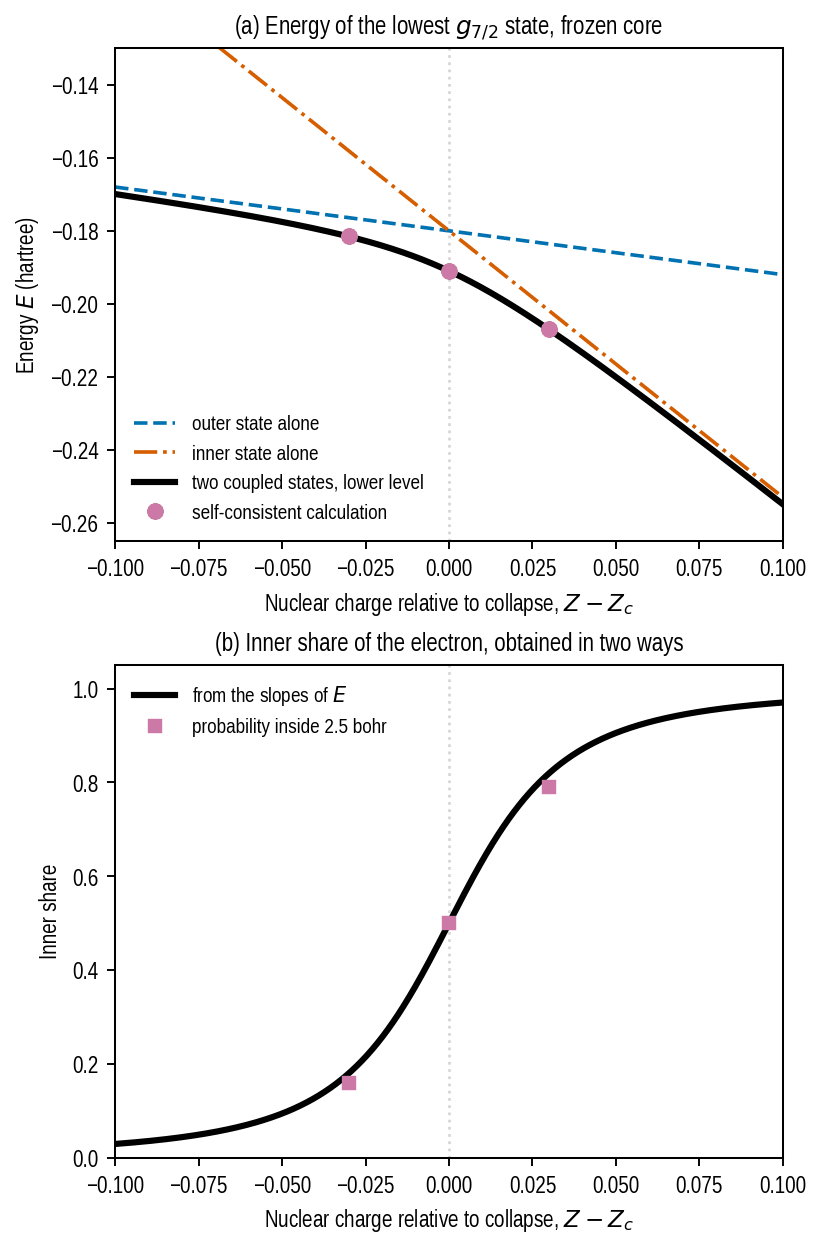

The black curve in (b) isn't a fit through the squares, as you took it to be. It comes from the energies in (a), while the squares come from the wavefunction. Their agreement away from the centre therefore tells you something.

The system is one electron added to a 120-electron ion, treated with relativistic Hartree–Fock theory. The nuclear charge $Z$ is varied continuously, which only a calculation can do. Near $Z_c$ the electron's state is a mixture of a compact state close to the nucleus and a diffuse one far outside.

Each of these has its own straight line in (a). The inner one is steeper: extra nuclear charge lowers the energy more when the electron sits close in. If the coupling between the two states stays constant, the slope of the mixed level is the weighted average of the two slopes, with the inner share $p$ as the weight:

$$\frac{dE}{dZ}=p\,s_{\rm in}+(1-p)\,s_{\rm out}$$

So a slope can tell you where the electron is. You can try it with a ruler:

1. Over the right half of (a), the orange line falls from $-0.180$ to $-0.253$ hartree, so $s_{\rm in}=-0.73$ hartree per unit charge. The blue line falls to $-0.192$, so $s_{\rm out}=-0.12$.
2. On the black curve, read the energies at $0$ and $0.06$, about $-0.191$ and $-0.227$. The average slope between them is $-0.036/0.06=-0.60$.
3. Solve for the share:

$$p\approx\frac{0.60-0.12}{0.73-0.12}\approx0.8$$

This is an average over an interval centred on $0.03$. Now look at the right-hand square in (b), which was found by adding up the electron's probability inside a sphere of radius 2.5 bohr. Then repeat the steps from $-0.06$ to $0$ and compare with the left-hand square.

Don't count the middle square as evidence, though. $Z_c$ is defined as the charge where half the probability lies inside the sphere, and the orange slope was chosen so that the energy slope at $Z_c$ is midway between the two lines. The test is in the outer two squares, whose values were not used to build the curve.

They both sit slightly below it. That is no contradiction: "weight of the inner state" and "probability inside 2.5 bohr" are not identical quantities, and the curve also assumes straight lines and a constant coupling. The figure can't say which of these matters most.

One caution if you want to use $Z_c$ itself: it is 123.00 here because the core is not allowed to respond to the added electron. Letting it respond moves the changeover to about 122.7. Both values belong to this 121-electron ion, not to neutral atoms.